Problem. A double well holds N = 100 bosonic ⁸⁷Rb atoms in two modes with annihilation operators a and b. Put Ĵx + iĴy = a†b and Ĵz = (a†a − b†b)/2, so that [Ĵx, Ĵy] = iĴz and the spin is j = N/2. The junction is modelled by

Ĥ = ħχĴz² − ħΩĴx,

with the assumed angular frequencies χ = 2 s⁻¹ and Ω = 100 s⁻¹. All numbers below belong to this model. At t = 0 the atoms are in the coherent state

|z⟩ = (a† + z b†)ᴺ|vac⟩/√(N! ρᴺ),  z = tan(θ/2) exp(iφ),  ρ = 1 + z z̄,

with θ = π/3 and φ = π/6; a bar denotes complex conjugation. The Husimi symbol of an operator Â is A(z, z̄) = ⟨z|Â|z⟩, and the star product A⋆B is the symbol of ÂB̂.

(a) Derive the star product, and find the mean and standard deviation of the atom current Î = dĴz/dt at t = 0.
(b) Find d⟨Î²⟩/dt at t = 0, and the relative correction to the Poisson bracket in its interaction part.
(c) Find the corresponding correction for Wigner symbols.

Solution.

Where the weights come from. Take as basis the states with k = 0, …, N atoms in mode b. A coherent state |w⟩ has the components √C(N,k) wᵏ/(1 + w w̄)ʲ, with C the binomial coefficient. A symbol is a rational function in which w and w̄ can be varied independently. Setting one of them to zero removes the normalisation:

A(w, 0) = Σₖ √C(N,k) A₀ₖ wᵏ,  B(0, w̄) = Σₖ √C(N,k) Bₖ₀ w̄ᵏ.

The k-th derivatives at the north pole, w = 0, are therefore k!√C(N,k) times the matrix elements A₀ₖ and Bₖ₀. At this point A⋆B = Σₖ A₀ₖBₖ₀, so each product of k-th derivatives carries the weight

1/[(k!)² C(N,k)] = (N − k)!/(k! N!).

The sum stops at k = N = 2j because the basis does.

Why the derivatives are covariant. The rotation a† → (a† + z b†)/√ρ, b† → (b† − z̄ a†)/√ρ takes |w⟩, up to a phase, to |z′⟩ with z′ = (z + w)/(1 − z̄w). It carries the pole to z and preserves operator products. The result at the pole thus holds at z with the derivatives

DₖA = (∂/∂w)ᵏ A(z′, z̄) at w = 0.

With u = z′ − z one has w = u/(ρ + z̄u) and dw/wᵏ⁺¹ = ρ(ρ + z̄u)ᵏ⁻¹ du/uᵏ⁺¹. Cauchy's formula for derivatives then gives

DₖA = ρ ∂ᵏ(ρᵏ⁻¹A),  D̄ₖB = ρ ∂̄ᵏ(ρᵏ⁻¹B),

where ∂ = ∂/∂z and ∂̄ = ∂/∂z̄. Hence

A⋆B = Σₖ [(2j − k)!/(k! (2j)!)] DₖA D̄ₖB, k = 0, …, 2j,

A⋆B = AB + (ρ²/2j) ∂A ∂̄B + D₂A D̄₂B/[2N(N − 1)] + … .  (1)

Where the bracket sits. The symbol of the spin vector is jn, with

n = (z + z̄, −i(z − z̄), 1 − z z̄)/ρ = (sinθ cosφ, sinθ sinφ, cosθ).

The unit sphere has the line element ds² = 4|dz|²/ρ². Its Laplacian is ∇² = ρ²∂∂̄, and splitting z into real and imaginary parts gives

D₁A D̄₁B = ∇A·∇B + i{A, B},  {A, B} = n·(∇A × ∇B).  (2)

This fixes the sign convention {nx, ny} = nz. Define Sₖ(A,B) = DₖA D̄ₖB − D̄ₖA DₖB, so that S₁ = 2i{A, B}.

What is held fixed as j grows. Let A and B be polynomials in n, independent of j and of degree at most 2j. At w̄ = 0 the vector n is a rotated copy of (w, −iw, 1), which is linear in w. Thus Dₖ annihilates polynomials of degree below k, and the number of terms in (1) stays bounded. The k-th weight is of order j⁻ᵏ, so

A⋆B − B⋆A = (i/j){A, B} + S₂(A,B)/[2N(N − 1)] + O(j⁻³).  (3)

(a) The k = 1 term is the noise. Write eᵢ = D₁nᵢ for i = x, y, z. Equation (2) gives

eᵢēᵢ = 1 − nᵢ²,  ez ēy = −ny nz − i nx.

By (1), the symbol of Ĵᵢ² is

j²nᵢ² + (j/2)(1 − nᵢ²) = g nᵢ² + j/2,  g = N(N − 1)/4.

The Heisenberg equation gives Î = (i/ħ)[Ĥ, Ĵz] = −ΩĴy, the rate at which mode a gains atoms. With j = 50 and n = (0.750, 0.433, 0.500),

⟨Î⟩ = −Ω j ny = −2170 s⁻¹,

ΔI = Ω √[j(1 − ny²)/2] = 451 s⁻¹.

(b) The k = 2 term needs two quadratic operators. The required rate is

d⟨Î²⟩/dt = iΩ²(χ⟨[Ĵz², Ĵy²]⟩ − Ω⟨[Ĵx, Ĵy²]⟩).

Since D₂nx = 0, the bracket gives the whole tunnelling part:

⟨[Ĵx, Ĵy²]⟩ = (i/j){j nx, g ny²} = 2i g ny nz.

For the interaction part use D₁(nᵢ²) = 2nᵢeᵢ and D₂(nᵢ²) = 2eᵢ². With P = nx ny nz,

S₁(nz², ny²) = 8i ny nz Im(ez ēy) = −8iP,

S₂(nz², ny²) = 8i Im[(ez ēy)²] = 16iP.

Higher terms vanish, and so

⟨[Ĵz², Ĵy²]⟩ = −(8i g²P/N) R_H,  R_H = 1 − 1/(N − 1).  (4)

Here R_H is the ratio of the full commutator symbol to its bracket term. Adding both parts,

d⟨Î²⟩/dt = ½N(N − 1)Ω² ny nz [Ω + (N − 2)χ nx]
= (1.07 × 10⁷ s⁻²)(100 s⁻¹ + 147 s⁻¹) = 2.65 × 10⁹ s⁻³.

The interaction contributes 1.575 × 10⁹ s⁻³, whereas the bracket term alone gives 1.591 × 10⁹ s⁻³. The relative correction is R_H − 1 = −0.0101.

(c) How the Wigner symbol differs. Put M = 2j + 1, and normalise the tensor operators T̂ₗₘ of rank l ≤ 2j to Tr(T̂ₗₘ†T̂ₗₘ) = M/(4π). By the Wigner–Eckart theorem their Husimi symbols are, with a suitable phase, cₗYₗₘ. Here Yₗₘ is a spherical harmonic and cₗ is the positive Clebsch–Gordan coefficient ⟨j j; l 0|j j⟩:

cₗ² = Πᵣ (M − r)/(M + r), r = 1, …, l.

The Wigner symbol of T̂ₗₘ is defined as Yₗₘ, and extended by linearity. At fixed l,

ln cₗ = −l(l + 1)/(2M) + O(M⁻³).

Since ∇²Yₗₘ = −l(l + 1)Yₗₘ, the operator exp[∇²/(2M)] converts Wigner symbols into Husimi symbols up to O(M⁻³).

Why one order drops out. Apply ∇² to S₁ = ρ²(∂A ∂̄B − ∂̄A ∂B) at z = 0. The product rule gives

∇²S₁(A,B) = 2S₁(A,B) + S₂(A,B) + S₁(∇²A,B) + S₁(A,∇²B),  (5)

where 2S₁ comes from ∂∂̄ρ² = 2. Every term is a scalar under rotations, so (5) holds on the whole sphere.

Now let A and B be fixed polynomial Wigner symbols. Convert them to Husimi symbols, apply (3) with 1/N = 1/M + 1/M² + O(M⁻³), and convert back. The Wigner symbol of the commutator becomes

S₁/M + [2S₁ + S₂ + S₁(∇²A,B) + S₁(A,∇²B) − ∇²S₁]/(2M²) + O(M⁻³).

The square bracket vanishes by (5), which leaves

Wigner symbol of [Â, B̂] = i{A, B}/(j + ½) + O(j⁻³).  (6)

The correction is of relative order 1/j² with the prefactor i/(j + ½). Replacing that prefactor by i/j brings back a relative correction of order 1/j.

The junction's commutator. Apart from constants, nz² and ny² are harmonics of degree 2, and P is a harmonic of degree 3. Passing to Wigner symbols therefore divides the bracket by c₂² and the commutator (4) by c₃. Their ratio, with the prefactor of (6), is

R_W = R_H (M/N) c₂²/c₃ = M √[(M² − 9)/((M² − 1)(M² − 4))] = 1 − 2/M² + O(M⁻⁴),

for N ≥ 3. With the prefactor i/j the ratio is R_W N/M. The relative corrections, for the given atom number and for twice as many atoms, are:

Symbol and prefactor | N = 100 | N = 200
Husimi, i/j | −0.01010 | −0.005025
Wigner, i/j | −0.01010 | −0.005024
Wigner, i/(j + ½) | −1.962 × 10⁻⁴ | −4.951 × 10⁻⁵

Doubling the atom number divides the first two corrections by about 2 and the third by about 4.

How quickly does the bracket become accurate for the commutator [Ĵz², Ĵy²] as atoms are added? The plot shows, on logarithmic axes, the magnitudes of the three tabulated corrections, which are all negative and depend only on N; the vertical line marks N = 100. The Husimi and Wigner curves with the prefactor i/j merge and fall as 1/N at large N, while the Wigner curve with i/(j + ½) lies below them and falls with twice the slope, approaching 2/M².

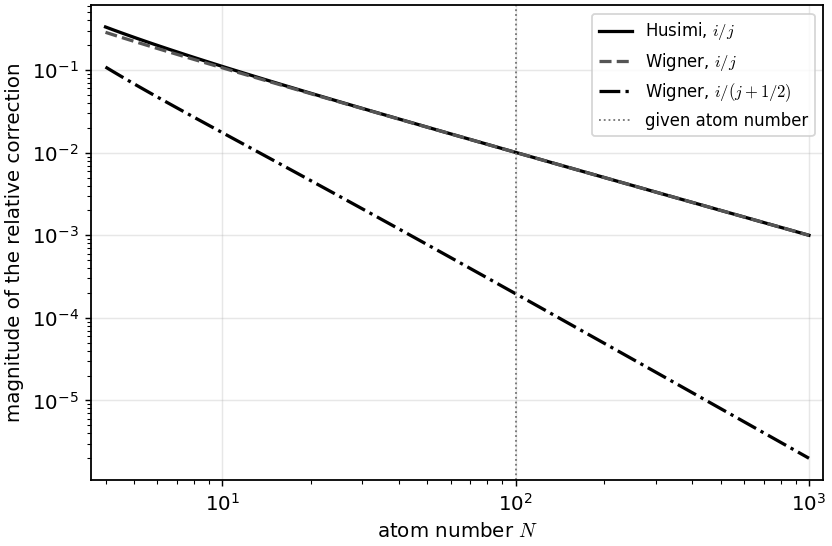

